Thermal contraction limit of a plasma channel at fixed field

A cylindrical channel of radius R in a remote plasma source carries a mixture of F₂ and Ar. The column is steady, axisymmetric and uniform along its axis. Heat leaves the gas by radial conduction alone, with a constant thermal conductivity k, and the gas at r = R has the wall temperature T_w. Pressure and electric field are held fixed.

For an ideal gas at fixed pressure the number density N varies as 1/T, so the reduced field E/N rises in proportion to T. The model collects the effect on the gas heating per volume in a power law,

q(T) = q_w (T/T_w)^m, with m > 0,

where q_w > 0 is the heating at the wall temperature. The question is how large q_w may be before no steady column exists.

1. The linearized exponent

Define the scaled radius ρ = r/R, the scaled temperature rise θ and the heating parameter δ by

θ = m (T − T_w)/T_w,  δ = m q_w R²/(k T_w).

The power law is exp[m ln(1 + θ/m)]. Linearizing the exponent about the wall temperature replaces it by exp(θ). The heat balance then becomes

θ″ + θ′/ρ + δ e^θ = 0,  θ′(0) = 0,  θ(1) = 0,

where a prime denotes d/dρ.

2. Two basis functions

Set θ = −2 ln u with u > 0. Then e^θ = 1/u², and the heat balance turns into

u (u″ + u′/ρ) − (u′)² = δ/2,  u′(0) = 0,  u(1) = 1.

Take the two basis functions 1 and ρ²:

u = a + cρ².

Here u″ + u′/ρ = 4c and u′ = 2cρ. The left side is 4c(a + cρ²) − 4c²ρ² = 4ac. The terms in ρ² cancel, so the differential equation holds at every radius if the two amplitudes obey

ac = δ/8,  a + c = 1.

The constant function alone would have c = 0 and hence δ = 0. A heated column therefore needs the second function, and the wall condition leaves one free amplitude.

3. The limit in closed form

Eliminating c gives

δ = 8a(1 − a),  a = [1 ± √(1 − δ/2)]/2.

The product a(1 − a) has its maximum 1/4 at a = 1/2. Real amplitudes therefore require

δ = m q_w R²/(k T_w) ≤ 2.

Below the limit there are two columns, a cooler one with the plus sign and a hotter one with the minus sign. They merge at δ = 2. The axis temperature follows from u(0) = a:

T(0) − T_w = (2T_w/m) ln(1/a).

At the limit a = 1/2, and the axis is hotter than the wall by T_w ln(4)/m.

4. Comparison with the general statement

The two-function model could in principle miss other radial profiles. It does not, as the following argument shows.

Let θ be any regular solution of the differential equation with axis value θ₀. Choose a = exp(−θ₀/2) and c = δ/(8a). The function −2 ln(a + cρ²) solves the same equation and has the same axis value. Call the difference of the two solutions D. Integrating the heat balance once gives ρθ′ = −δ ∫₀^ρ s e^θ(s) ds, so both solutions decrease outward and e^θ ≤ e^θ₀. A second integration bounds the largest value M(ρ) of |D| between the axis and ρ:

M(ρ) ≤ (δ e^θ₀ ρ²/4) M(ρ).

For sufficiently small ρ the bracket is less than 1, which forces M = 0. Away from the axis the equation has smooth coefficients, and the uniqueness theorem for initial values extends D = 0 to the wall. Every steady axisymmetric column of the linearized model thus has the form found above. The condition δ ≤ 2 is both necessary and sufficient in that model.

For the original power law the condition has a different status. Since ln(1 + θ/m) ≤ θ/m for θ ≥ 0, the linearized heating is at least as large as the power-law heating at the same temperature. The linearized profile is therefore a supersolution of the power-law problem, and the uniform profile T = T_w is a subsolution. The theorem on ordered sub- and supersolutions gives a steady power-law column between them. Hence δ ≤ 2 is sufficient for the power law, while this argument does not make it necessary.

5. Heat release and contraction

The heat released inside ρ, divided by the total, is

f(ρ) = ρ²/(a + cρ²).

Setting f = 1/2 and using c = 1 − a gives the radius that encloses half of the heat:

r_h = R √[a/(1 + a)].

This radius decreases as a decreases. At equal δ, the hotter column is therefore the more contracted one. The total heat per length is

P = 2πR² q_w ∫₀¹ ρ e^θ dρ = 8πk T_w (1 − a)/m.

Dividing by πR² q_w shows that the mean heating is q_w/a. At the limit the mean heating is 2q_w and the axial heating is 4q_w.

6. Numbers for a model channel

Take a model F₂ and Ar channel with assumed exponent m = 8, assumed conductivity k = 0.03 W/(m K), assumed wall temperature T_w = 400 K and assumed radius R = 10 mm. The limit is

q_w,max = 2k T_w/(mR²) = 3.00 × 10⁴ W/m³.

At this limit the axis is 69.3 K hotter than the wall, the heat per length is 18.8 W/m, and half of the heat is released inside 5.77 mm.

Now let the field set an assumed wall-temperature heating q_w = 22500 W/m³. Then δ = 1.50, below the limit, and the quadratic equation gives two columns.

At equal q_w the hotter column has the larger axis temperature rise, and the gap between the two columns closes as q_w rises to its limit. The curve gives the q_w that belongs to each axis temperature rise in the linearized model, with m = 8, k = 0.03 W/(m K), T_w = 400 K and R = 10 mm held fixed. The horizontal line at q_w = 22500 W/m³ meets it once on each side of the maximum, where the two columns merge at a rise of 69.3 K.

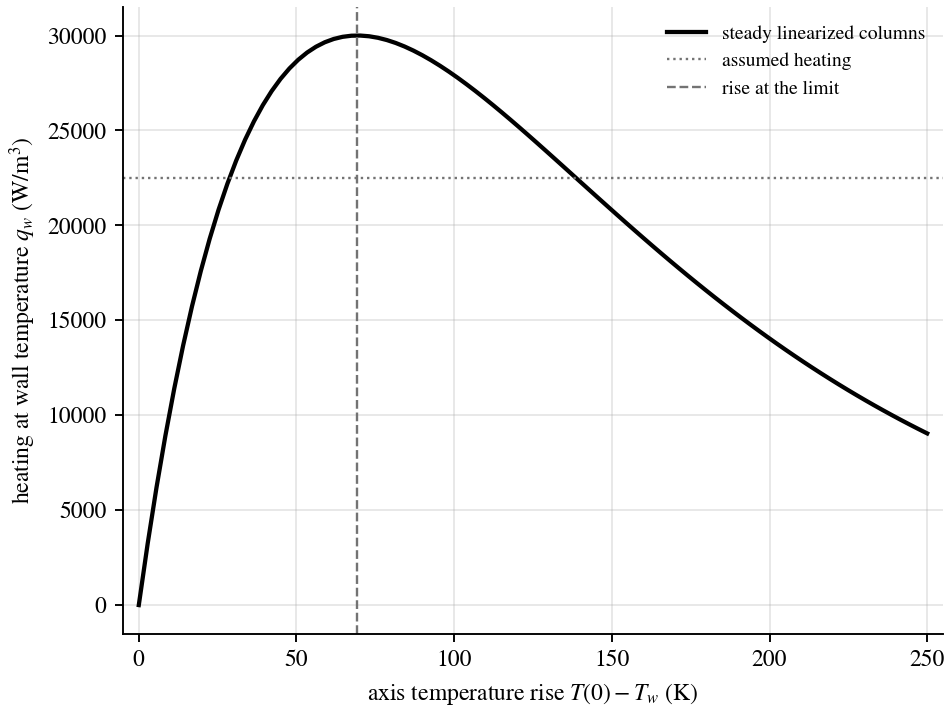

Cooler column:
a = 0.750
axis temperature rise = 28.8 K
heat per length = 9.42 W/m
half-heat radius = 6.55 mm

Hotter column:
a = 0.250
axis temperature rise = 139 K
heat per length = 28.3 W/m
half-heat radius = 4.47 mm

Because δ is proportional to R², the same q_w, k, T_w and m permit a steady linearized column up to

R_max = √[2k T_w/(m q_w)] = 11.5 mm.

The effect of linearization can be read off at the limiting axis temperature. The linearized heating there is 4q_w, whereas the power law gives (1 + ln(4)/m)^m q_w = 3.59 q_w. The inequality of section 4 thus appears directly in the numbers.

The result for the linearized model is

m q_w R²/(k T_w) ≤ 2,  with T(0) − T_w = T_w ln(4)/m at equality.